# Wheels from Gegenbauer polynomials: a guided derivation with the two-loop kite

A wheel has a hub, $n$ rim vertices, $n$ spokes and $n$ rim edges. This guide derives its value

$$P_n=\binom{2n-2}{n-1}\,\zeta(2n-3),\qquad n\ge 3,$$

and then reads off the massless two-loop kite from $n=3$. At each **Predict** block, write down your answer before reading on.

## 1. Premises and conventions

The space is Euclidean and four-dimensional. Each edge between points $x$ and $y$ carries the massless scalar factor $1/(x-y)^2$, each vertex carries the factor 1, and each integration has the measure $d^4x/\pi^2$.

The hub sits at the origin. The rim vertices are $x_1,\dots,x_n$, with $x_{n+1}=x_1$. The vertex $x_n=e$ is a fixed unit vector, and the others are integrated:

$$P_n=\int\prod_{i=1}^{n-1}\frac{d^4x_i}{\pi^2}\;\prod_{i=1}^{n}\frac{1}{x_i^2}\;\prod_{i=1}^{n}\frac{1}{(x_i-x_{i+1})^2}.$$

Write $x_i=r_i\hat x_i$ with $r_i=e^{u_i}$, so that $u_n=0$. The unit sphere in four dimensions has area $2\pi^2$. Let $d\omega$ be the angular measure normalised to $\int d\omega=1$. Then

$$\frac{d^4x}{\pi^2}=\frac{2\pi^2\,r^3\,dr\,d\omega}{\pi^2}=2r^4\,du\,d\omega .$$

The angular functions are the Gegenbauer polynomials with upper index 1. For $N=1,2,3,\dots$

$$C_{N-1}(\cos\theta)=\frac{\sin N\theta}{\sin\theta}=\sum_{k=0}^{N-1}e^{i(N-1-2k)\theta}.$$

The sum of $N$ phases gives two facts used below: $C_{N-1}(1)=N$ and $|C_{N-1}(\cos\theta)|\le N$.

## 2. Remove the radial powers

For two points with radii $r=e^u$ and $s=e^v$ and with angle $\theta$ between them,

$$\frac{1}{(x-y)^2}=\frac{1}{r^2+s^2-2rs\cos\theta}=\frac{1}{rs}\,G(u-v,\cos\theta),$$

$$G(w,c)=\frac{1}{2\cosh w-2c}.$$

> **Predict.** Collect all powers of $r_i$ belonging to one integrated rim vertex. What remains?

The spoke gives $r_i^{-2}$. Two rim edges meet at the vertex, and each gives $r_i^{-1}$. The total $r_i^{-4}$ cancels the $r_i^4$ of the measure. At the fixed vertex $r_n=1$. Hence

$$P_n=2^{n-1}\int\prod_{i=1}^{n-1}du_i\,d\omega_i\;\prod_{i=1}^{n}G(u_i-u_{i+1},\hat x_i\cdot\hat x_{i+1}).$$

The integrand depends on differences of the logarithmic radii and on relative angles. Both dependences will now be treated as convolutions.

## 3. Expand an edge

Let $0<t<1$. The geometric series gives

$$\sum_{N\ge1}t^N\sin N\theta=\operatorname{Im}\frac{te^{i\theta}}{1-te^{i\theta}}=\frac{t\sin\theta}{1-2t\cos\theta+t^2}.$$

Divide by $\sin\theta$ and set $t=e^{-|w|}$ with $w\ne0$. Since $t+1/t=2\cosh w$,

$$G(w,\cos\theta)=\sum_{N\ge1}e^{-N|w|}\,C_{N-1}(\cos\theta).$$

In the original radii, with $r_<$ the smaller and $r_>$ the larger of $r$ and $s$, this is the expansion

$$\frac1{(x-y)^2}=\sum_{m\ge0}C_m(\cos\theta)\,\frac{r_<^m}{r_>^{m+2}},\qquad m=N-1.$$

> **Predict.** The terms of this series change sign. How can the sum be exchanged with the integrals?

Damp each edge with a parameter $\delta>0$:

$$G_\delta(w,c)=\frac{1}{2\cosh(|w|+\delta)-2c}=\sum_{N\ge1}e^{-N(|w|+\delta)}C_{N-1}(c).$$

Let $P_n(\delta)$ be the integral of Section 2 with every $G$ replaced by $G_\delta$. Two observations justify the exchange.

1. The function $G_\delta$ is positive and increases to $G$ as $\delta$ decreases to 0, except at the coincident point $w=0$, $c=1$. Coincident points form a set of measure zero. By monotone convergence, $P_n(\delta)\to P_n$, whether the limit is finite or infinite.
2. For fixed $\delta$, the sum of the absolute values of the terms is at most $A_\delta e^{-|w|}$, where $A_\delta=\sum_N Ne^{-N\delta}$ is finite. The product over the rim is therefore bounded by
$$A_\delta^n\exp\Big(-\sum_{i=1}^n|u_i-u_{i+1}|\Big).$$
Drop the last edge from this exponential, which can increase the bound but not decrease it. The remaining $n-1$ differences serve as independent variables, and each contributes $\int e^{-|w|}dw=2$. The bound is integrable, so Fubini's theorem permits termwise integration.

The calculation can now proceed term by term at $\delta>0$, with the limit taken at the end.

## 4. Join two edges by an angular integral

The required statement is

$$\int d\omega_y\,C_{N-1}(\hat x\cdot\hat y)\,C_{M-1}(\hat y\cdot\hat z)=\frac{\delta_{NM}}{N}\,C_{N-1}(\hat x\cdot\hat z).$$

Take $\hat z$ as the polar axis. Let $\alpha$ be the angle between $\hat x$ and $\hat z$, and let $\chi$ be the angle between $\hat y$ and $\hat z$. The remaining directions of $\hat y$ form an ordinary two-sphere. With $s\in[-1,1]$ the cosine of its polar angle,

$$\hat x\cdot\hat y=\cos\alpha\cos\chi+s\,\sin\alpha\sin\chi,\qquad d\omega_y=\frac2\pi\sin^2\chi\,d\chi\;\frac{ds}{2},$$

after the integral over the last azimuth, on which the integrand does not depend.

> **Predict.** What is the antiderivative of $C_{N-1}(c)$ with respect to $c=\cos\gamma$?

Because $dc=-\sin\gamma\,d\gamma$, it is $\cos(N\gamma)/N$. As $s$ runs from $-1$ to $1$, the argument $c$ runs from $\cos(\alpha+\chi)$ to $\cos(\alpha-\chi)$, and $dc=\sin\alpha\sin\chi\,ds$. Therefore

$$\frac12\int_{-1}^{1}ds\,C_{N-1}(\hat x\cdot\hat y)=\frac{\cos N(\alpha-\chi)-\cos N(\alpha+\chi)}{2N\sin\alpha\sin\chi}$$

$$=\frac{\sin N\alpha\,\sin N\chi}{N\sin\alpha\sin\chi}=\frac1N\,C_{N-1}(\cos\alpha)\,C_{N-1}(\cos\chi).$$

The integral over $\chi$ is now a sine integral, because $\sin^2\chi$ cancels the two denominators:

$$\frac2\pi\int_0^\pi d\chi\,\sin N\chi\,\sin M\chi=\delta_{NM}.$$

This proves the convolution formula. The points $\sin\alpha=0$ follow by continuity.

## 5. Close the rim

Expand all $n$ damped edges and integrate the directions in the order $\hat x_1,\hat x_2,\dots,\hat x_{n-1}$. The first integral joins the edges $(n,1)$ and $(1,2)$ into one function of $\hat x_n\cdot\hat x_2$. It sets their summation indices equal and produces $1/N$. Each following integral joins one more edge in the same way.

> **Predict.** What power of $N$ is left when the chain has returned to $\hat x_n$?

There are $n-1$ joins, which give $N^{-(n-1)}$. The last function is $C_{N-1}(\hat x_n\cdot\hat x_n)=C_{N-1}(1)=N$. The complete angular factor is

$$N\cdot N^{-(n-1)}=N^{2-n}.$$

One sum over $N$ survives, and the $n$ damping factors combine to $e^{-nN\delta}$:

$$P_n(\delta)=2^{n-1}\sum_{N\ge1}N^{2-n}e^{-nN\delta}\int\prod_{i=1}^{n-1}du_i\;\exp\Big(-N\sum_{i=1}^n|u_i-u_{i+1}|\Big).$$

Substitute $v_i=Nu_i$. The $n-1$ differentials give $N^{1-n}$, so

$$P_n(\delta)=2^{n-1}J_n\sum_{N\ge1}\frac{e^{-nN\delta}}{N^{2n-3}},$$

$$J_n=\int\prod_{i=1}^{n-1}dv_i\;\exp\Big(-\sum_{i=1}^n|v_i-v_{i+1}|\Big),\qquad v_n=0,\quad v_{n+1}=v_1.$$

The zeta value is already visible. The remaining task is the number $J_n$.

## 6. Evaluate the radial number

Let $f(v)=e^{-|v|}$. The exponent in $J_n$ describes a path that starts at 0, visits $v_1,\dots,v_{n-1}$ and returns to 0.

> **Predict.** Which operation on $n$ copies of $f$ produces $J_n$, and which transform simplifies it?

The integral is the $n$-fold convolution of $f$ with itself, evaluated at 0. The Fourier transform turns convolution into multiplication:

$$\int_{-\infty}^{\infty}e^{-ikv}e^{-|v|}\,dv=\frac{1}{1+ik}+\frac1{1-ik}=\frac{2}{1+k^2}.$$

The $n$-fold convolution is continuous and its transform is integrable, so the inversion formula holds at the point 0:

$$J_n=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2^n\,dk}{(1+k^2)^n}.$$

With $k=\tan\varphi$ one has $dk=(1+k^2)\,d\varphi$ and $1+k^2=1/\cos^2\varphi$. The integral becomes

$$\int_{-\pi/2}^{\pi/2}\cos^{2n-2}\varphi\,d\varphi
=\frac{1}{4^{n-1}}\int_{-\pi/2}^{\pi/2}\big(e^{i\varphi}+e^{-i\varphi}\big)^{2n-2}d\varphi .$$

In the binomial expansion every phase is $e^{2iq\varphi}$ with integer $q$. Over an interval of length $\pi$, the terms with $q\ne0$ integrate to zero. The middle term has coefficient $\binom{2n-2}{n-1}$ and contributes $\pi$ times that coefficient. Consequently

$$J_n=\frac{2^n}{2\pi}\cdot\frac{\pi}{4^{n-1}}\binom{2n-2}{n-1}=\frac{1}{2^{n-1}}\binom{2n-2}{n-1}.$$

## 7. Assemble the theorem

> **Predict.** What happens to the powers of two?

The $2^{n-1}$ from the measure cancels the $2^{-(n-1)}$ in $J_n$. Thus

$$P_n(\delta)=\binom{2n-2}{n-1}\sum_{N\ge1}\frac{e^{-nN\delta}}{N^{2n-3}}.$$

Now let $\delta$ decrease to 0. The terms are positive and increase, so monotone convergence applies to the sum as well. For $n\ge3$ the exponent $2n-3$ is at least 3, the limiting series converges, and

$$\boxed{P_n=\binom{2n-2}{n-1}\,\zeta(2n-3)}.$$

The first three wheels are:

- $P_3=6\,\zeta(3)$, numerically 7.21234;
- $P_4=\binom{6}{3}\zeta(5)$, with binomial coefficient 20 and value 20.7386;
- $P_5=\binom{8}{4}\zeta(7)$, with binomial coefficient 70 and value 70.5844.

The same steps at $n=2$ give twice the harmonic series in the limit $\delta\to0$. That integral diverges, which explains the condition $n\ge3$.

The plot below shows $P_n(\delta)$ for $n=2,3,4$ against the damping parameter $\delta$ on a logarithmic axis. As $\delta$ decreases, the curves for $n=3$ and $n=4$ level off at the horizontal lines $P_3=$ 7.21 and $P_4=$ 20.7. The curve for $n=2$ keeps rising, by nearly the same amount for each further factor of ten in $\delta$.

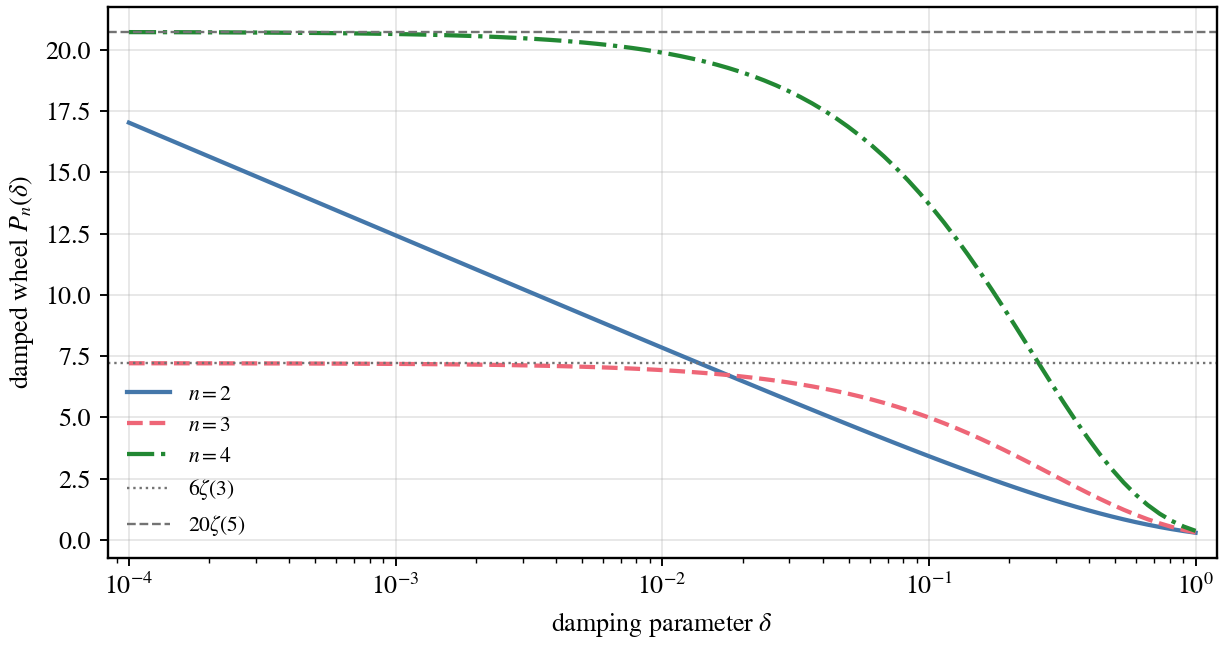

## 8. Recognise the kite

Consider the massless scalar two-loop kite with Euclidean external momentum $p\ne0$:

$$K(p)=\int\frac{d^4k}{\pi^2}\frac{d^4l}{\pi^2}\;\frac{1}{k^2\,l^2\,(k-l)^2\,(k-p)^2\,(l-p)^2}.$$

> **Predict.** Which substitution turns this momentum integral into the wheel with three spokes?

Set $k=|p|\,x_1$, $l=|p|\,x_2$ and $p=|p|\,e$. The factors $k^2$ and $l^2$ become the two spokes that end on integrated vertices. The third spoke has length 1. The factors $(k-l)^2$, $(l-p)^2$ and $(k-p)^2$ become the three rim edges.

The measure supplies $|p|^8$ and the five denominators supply $|p|^{-10}$. Hence

$$K(p)=\frac{P_3}{p^2}=\frac{6\,\zeta(3)}{p^2}.$$

If each loop instead has the measure $d^4k/(2\pi)^4$, the conversion factor per loop is $\pi^2/(2\pi)^4=1/(16\pi^2)$. The integral in that convention is

$$\widetilde K(p)=\frac{1}{(16\pi^2)^2}\,\frac{6\,\zeta(3)}{p^2}.$$

### A second route to the factor 6

For $n=3$ the radial integral can also be done after the sum over $N$. The angular factor is $N^{2-3}=1/N$, so with $v=u_1$ and $w=u_2$

$$P_3=4\int dv\,dw\sum_{N\ge1}\frac{t^N}{N}=-4\int dv\,dw\,\ln(1-t),\qquad t=e^{-(|v|+|v-w|+|w|)}.$$

All terms are positive, so this exchange of sum and integral is allowed.

> **Predict.** Place the numbers $0$, $v$ and $w$ on a line. What is the sum of their three mutual distances?

If $\rho$ is the distance between the two outer numbers, the sum is $2\rho$: the outer distance counts once, and the two inner gaps add up to $\rho$. There are six orderings. In each, the two gaps $a,b\ge0$ are coordinates with unit Jacobian, and the gaps with $a+b$ between $\rho$ and $\rho+d\rho$ cover the area $\rho\,d\rho$. Hence

$$P_3=-24\int_0^\infty\rho\,\ln\big(1-e^{-2\rho}\big)\,d\rho
=24\sum_{N\ge1}\frac1N\int_0^\infty\rho\,e^{-2N\rho}\,d\rho .$$

The last integral equals $1/(4N^2)$, and the result is again $6\,\zeta(3)$. This route uses neither the Fourier transform nor the general formula for $J_n$.

## 9. Numerical illustration: the kite at one momentum

Let $\mu$ be an arbitrary unit of momentum, and take $|p|=$ 2 $\mu$.

> **Predict.** How can the first ten terms of the sum over $N$ enclose the full value of $P_3$?

Let $S=6\sum_{N=1}^{10}N^{-3}$. Since $N^{-3}$ decreases, comparison of the remaining sum with integrals gives

$$\int_{11}^{\infty}\frac{dN}{N^3}<\sum_{N\ge11}\frac1{N^3}<\int_{10}^{\infty}\frac{dN}{N^3}.$$

After multiplication by 6, the bounds on the remainder are $3/11^2$ and $3/10^2$. The ten terms add up to $S=$ 7.18519, so $P_3$ lies between 7.20999 and 7.21519. The closed form gives $6\,\zeta(3)=$ 7.21234, inside this interval.

Division by $p^2$ gives the kite with the measure $d^4k/\pi^2$ per loop:

$$K(p)=\frac{6\,\zeta(3)}{p^2},\qquad \mu^2K(p)=\text{1.80309}.$$

With the measure $d^4k/(2\pi)^4$ per loop, the same diagram has $\mu^2\widetilde K(p)=$ 7.2306 × 10⁻⁵.